# How repulsion limits a charge imbalance in H₂

Take H₂ stretched to 3.0 bohr, with one basis function per atom. A weak static field $f$ pushes electrons towards one atom. Let $\delta X$ be the induced difference in electron number between the atoms.

Without feedback, $\delta X=\chi_0 f$. Two electrons can each be excited across the orbital gap $\Delta$, which gives $\chi_0=-4/\Delta$ in atomic units.

The imbalance also creates its own electrostatic potential, which adds $\lambda K\,\delta X$ to the field. Here $K$ is a repulsion integral and $\lambda$ scales the repulsion, with $\lambda=1$ its full strength. Exchange and correlation are left out of this feedback, as in the direct random-phase approximation.

Measure the imbalance in units of $\chi_0 f$. Putting in $x$ then returns

$$y=1-cx,\qquad c=\frac{4\lambda K}{\Delta}.$$

This is the red line. It falls because the imbalance opposes the field that made it.

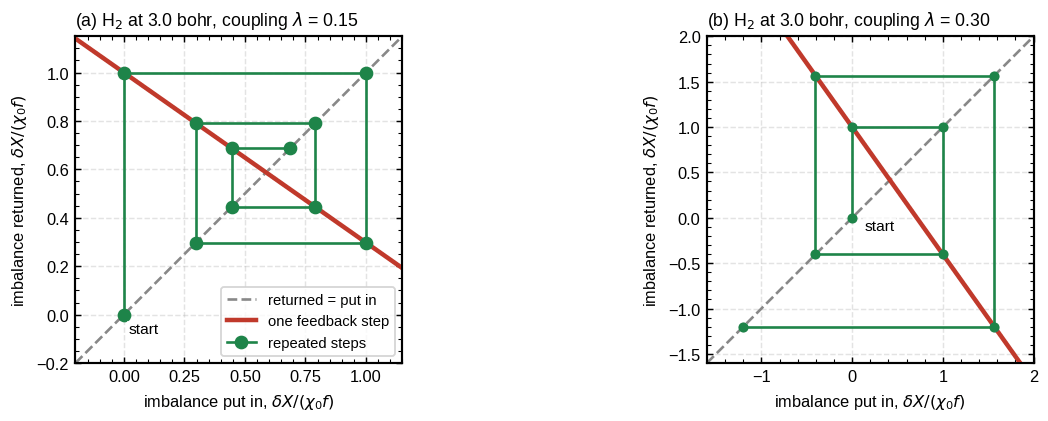

A self-consistent imbalance returns itself, so it lies where red meets grey, at $x=1/(1+c)$. Each green circuit step feeds the last answer back in and multiplies the distance from that crossing by $-c$. The sign makes the steps jump from side to side; the size of $c$ decides whether they close in, as in (a), or run away, as in (b).

Starting from zero, the steps produce $1$, $1-c$, $1-c+c^2$, and so on: an expansion in powers of the repulsion. In (b) this expansion diverges, yet the crossing is still there. The molecule's response remains finite; only the route to it fails.

Now estimate the response at full repulsion, which neither panel shows. In (a), read how far the red line drops between $x=0$ and $x=1$. That drop is $c$ at $\lambda=0.15$. Since $c$ is proportional to $\lambda$, dividing the drop by 0.15 gives $c\approx4.7$ at $\lambda=1$. The crossing then lies at

$$\frac{1}{1+4.7}\approx0.18.$$

Full repulsion leaves less than a fifth of the imbalance that the field would create without feedback.